Surface carrier density left by a Gaussian pulse

Dear colleague,

The density of electron–hole pairs that a short pulse leaves at a semiconductor surface follows from its photon energy hν, its fluence F, its duration τ and three optical coefficients:

n = [(1−R)F/(hν)] · [α + β(1−R)F √(ln2/(2π))/τ].   (1)

The first term counts pairs made by one photon each, the second those made by two photons each. The second is the larger when F exceeds

F× = ατ √(2π/ln2) / [β(1−R)].   (2)

Here is the full derivation, starting with its premises.

PREMISES AND CONVENTIONS

(a) The surface is plane, and the crystal fills the half-space z > 0, with no light returning from its depth. F is the incident energy per unit surface area at the point considered. A constant fraction R of the incident power is reflected. "At the surface" means the limit z → 0 from inside the crystal.

(b) The incident irradiance I₀(t) is Gaussian in time, and τ is its full width at half maximum. The width refers to the irradiance, not to the field amplitude or to an autocorrelation trace.

(c) Pair creation takes from the light, per unit volume and time, the power αI + βI², where I is the local irradiance. The coefficients α and β stay constant during the pulse. With this convention β describes power loss, not the number of transitions.

(d) Each absorption event, whether it takes one photon or two, makes one pair. There is no recombination, diffusion or impact ionisation. The density n counts the pairs created by the pulse.

The photon energy is hν = hc/λ, with λ the vacuum wavelength.

STEP 1: THE PULSE

Write the incident irradiance as

I₀(t) = I_p exp(−4 ln2 · t²/τ²).

At t = ±τ/2 the exponent is −ln2, so the irradiance is I_p/2 and the full width at half maximum is τ, as premise (b) demands.

To find I_p we need the integral G(A) = ∫exp(−At²)dt over all times, for A > 0. Its square is a double integral over a plane, which polar coordinates turn into

G² = 2π ∫₀^∞ r exp(−Ar²) dr = π/A,

so G = √(π/A). With A = 4 ln2/τ² the fluence is

F = I_p τ √(π/(4 ln2)),

and therefore

I_p = 2 √(ln2/π) F/τ.

By premise (a), the irradiance just inside the surface is I(t) = (1−R)I₀(t). It is convenient to name the fluence that enters the crystal,

J = (1−R)F = ∫I dt.

Then I(t) = 2√(ln2/π) (J/τ) exp(−4 ln2 · t²/τ²).

STEP 2: FROM ABSORBED POWER TO PAIRS

One-photon events remove the power αI per unit volume, and each takes the energy hν. Their rate per unit volume is αI/(hν).

Two-photon events remove βI², and each takes 2hν. Their rate is βI²/(2hν). 

By premise (d), every event adds one pair and no process removes or moves one. Hence

dn/dt = αI/(hν) + βI²/(2hν).   (3)

At z → 0 the irradiance is fixed by the incident pulse and R. Attenuation deeper in the crystal therefore does not enter (3). For the same reason, an additional absorption by free carriers that creates no pairs would leave the surface result unchanged, provided R, α and β remain constant.

STEP 3: THE TIME INTEGRALS

The integral of I is J by construction. Squaring the Gaussian doubles its exponent, so the second integral uses A = 8 ln2/τ²:

∫I² dt = (4 ln2/π)(J²/τ²) · τ √(π/(8 ln2))
       = √(2 ln2/π) J²/τ.   (4)

The prefactor follows from 4/√8 = √2.

Equation (4) defines an effective duration for two-photon absorption,

T₂ = J²/∫I² dt = τ √(π/(2 ln2)),

which is 1.51 τ. A rectangular pulse of length T₂ and the same fluence would make the same number of two-photon pairs. A rectangular pulse of length τ would make more of them than the Gaussian, by this same factor.

STEP 4: THE DENSITY

Integrating (3) over the pulse gives

n = αJ/(hν) + [β/(2hν)] √(2 ln2/π) J²/τ.

Since ½√(2 ln2/π) = √(ln2/(2π)), this is

n = (J/hν) [α + βJ √(ln2/(2π))/τ].

Putting J = (1−R)F back gives (1). The reflection factor appears once in the linear term and squared in the two-photon term, because the latter is quadratic in the irradiance that enters.

STEP 5: THE CROSSOVER

The ratio of two-photon pairs to one-photon pairs is

x = βJ √(ln2/(2π))/(ατ).

It is proportional to F and equals 1 at the fluence F× of (2). Thus x = F/F×, and (1) takes the compact form

n = [α(1−R)F/(hν)] (1 + F/F×).   (5)

The two-photon share of the pairs is

s = x/(1+x) = F/(F + F×).

It exceeds one half precisely when F > F×, given positive α and β.

The corresponding crossover in absorbed energy lies lower. The energy absorbed per unit volume at the surface is

u = ∫(αI + βI²)dt = αJ(1 + 2x),

so the two channels take equal energy at F = F×/2. The mean energy spent per pair is u/n = hν(1+s).

WHAT THIS MEANS FOR YOUR MEASUREMENT

First, the sensitivity to fluence and duration. Differentiating the logarithm of (5) at fixed τ gives

∂ln n/∂ln F = (1 + 2x)/(1 + x) = 1 + s.

The local power law therefore moves from 1 at low fluence towards 2 at high fluence. At fixed F, x is proportional to 1/τ, so

∂ln n/∂ln τ = −x/(1 + x) = −s.

For small relative errors δF/F and δτ/τ, the relative change in density is, to first order,

δn/n = (1+s) δF/F − s δτ/τ.

Second, the inverse problem. If you need the fluence that produces a chosen n, define n_L = α(1−R)F×/(hν), the one-photon density at the crossover. Equation (5) becomes x + x² = n/n_L. Its positive solution is

F = (F×/2) [√(1 + 4n/n_L) − 1].

Third, the build-up during the pulse. Integrating (3) up to time t instead of infinity gives

n(t) = (αJ/2hν) {1 + erf(2√ln2 · t/τ) + x [1 + erf(2√(2 ln2) · t/τ)]}.

Both error functions vanish at t = 0, so half the final density is present when the pulse peaks. Between the half-maximum times −τ/2 and +τ/2, the linear channel makes the fraction erf(√ln2) = 0.761 of its pairs, and the two-photon channel makes erf(√(2 ln2)) = 0.904 of its own.

Fourth, the depth to which a surface value applies. For this point alone, add the premise that the pulse propagates without dispersion and loses power only through pair creation. At fixed local time, measured from the arrival of the pulse centre at each depth,

∂I/∂z = −αI − βI².

Differentiating the time-integrated density with respect to z then gives, at the surface,

−∂n/∂z = (1/hν) ∫(α + βI)(αI + βI²)dt
       = (1/hν) [α²J + 2αβ∫I²dt + β²∫I³dt].

The cubic integral uses A = 12 ln2/τ² and equals 4 ln2 · J³/(√3 π τ²). From (4) and the definition of x, β∫I²dt = 2αxJ. The cubic term follows in the same way:

β²∫I³dt = (8/√3) α²x²J.

Thus the length ℓ = n/(−∂n/∂z), over which the tangent to the density profile at the surface would reach zero, is

ℓ = (1/α) (1 + x)/(1 + 4x + 8x²/√3).   (6)

For x → 0 it returns the linear absorption length 1/α. For every x > 0 it is shorter, because the denominator exceeds the numerator.

NUMERICAL ILLUSTRATION: SILICON, 620 nm, 90 fs

At this wavelength hν = 2.00 eV. The compiled fundamental gap of silicon is 1.12 eV at 300 K (Wing 2021), and the compiled direct gap is 3.35 eV, with no temperature stated (Tiago 2004). One photon exceeds the fundamental gap but not the direct gap. Two photons together exceed both. Energy conservation therefore permits pair creation by either channel.

The same comparison shows where premise (d) carries weight. One photon has less energy than twice the fundamental gap, so it cannot pay for two pairs. Two photons together have more than twice that gap, so excluding impact ionisation is a separate assumption for the pairs they create.

The optical coefficients are those of a model: an assumed R = 0.35, an assumed α = 4000 cm⁻¹ and an assumed β = 4 × 10⁻⁸ cm/W. To place the pulse near melting, the model also has an assumed melting threshold of 0.1 J/cm², and the pulse carries 0.95 times that fluence. The densities below belong to this model.

The incident fluence is F = 0.0950 J/cm², of which J = 0.0617 J/cm² enters the crystal. The two contributions are

one-photon pairs: αJ/(hν) = 7.71 × 10²⁰ cm⁻³,
two-photon pairs: βJ²√(ln2/(2π))/(hν τ) = 1.76 × 10²¹ cm⁻³.

Their sum is the surface density,

n = 2.53 × 10²¹ cm⁻³.

The crossover (2) lies at F× = 0.0417 J/cm², below the fluence used, so two-photon absorption makes most of the pairs. Its share is s = 0.695, and the local power of n in F is 1.70. To first order, a fluence reading that is one percent too high raises the calculated density by 1.70 percent, while a duration reading that is one percent too long lowers it by 0.695 percent.

The plot below shows the surface density and its two contributions against the incident fluence, up to the assumed melting threshold, with λ = 620 nm, τ = 90 fs, R = 0.35, α = 4000 cm⁻¹ and β = 4 × 10⁻⁸ cm/W held fixed. The one-photon and two-photon lines cross at F×, and the total steepens as it passes from following the first towards following the second.

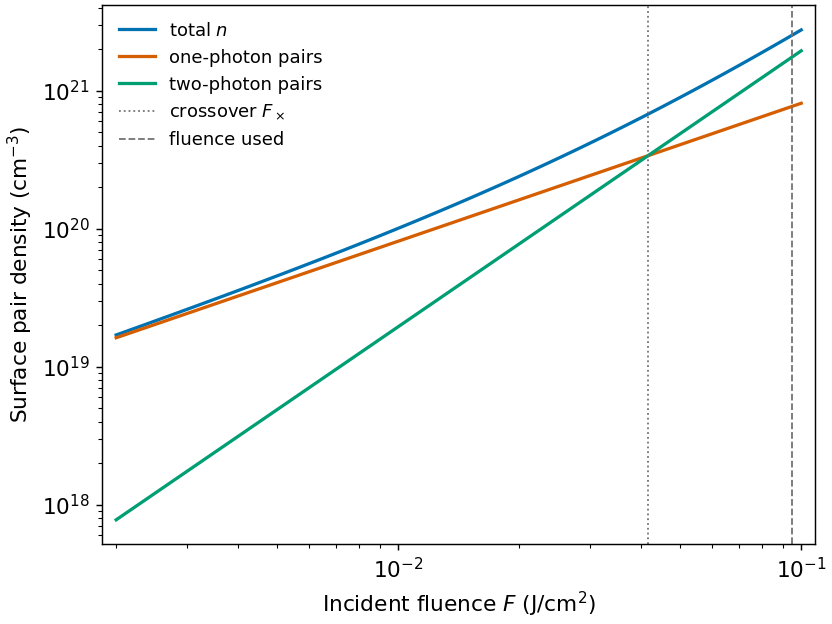

From (6), the surface tangent length is ℓ = 240 nm, compared with a linear absorption length 1/α of 2500 nm. In this model, a probe that averages over a depth comparable to ℓ must therefore be compared with the depth profile, while equation (1) supplies its value at the surface: 2.53 × 10²¹ pairs per cubic centimetre.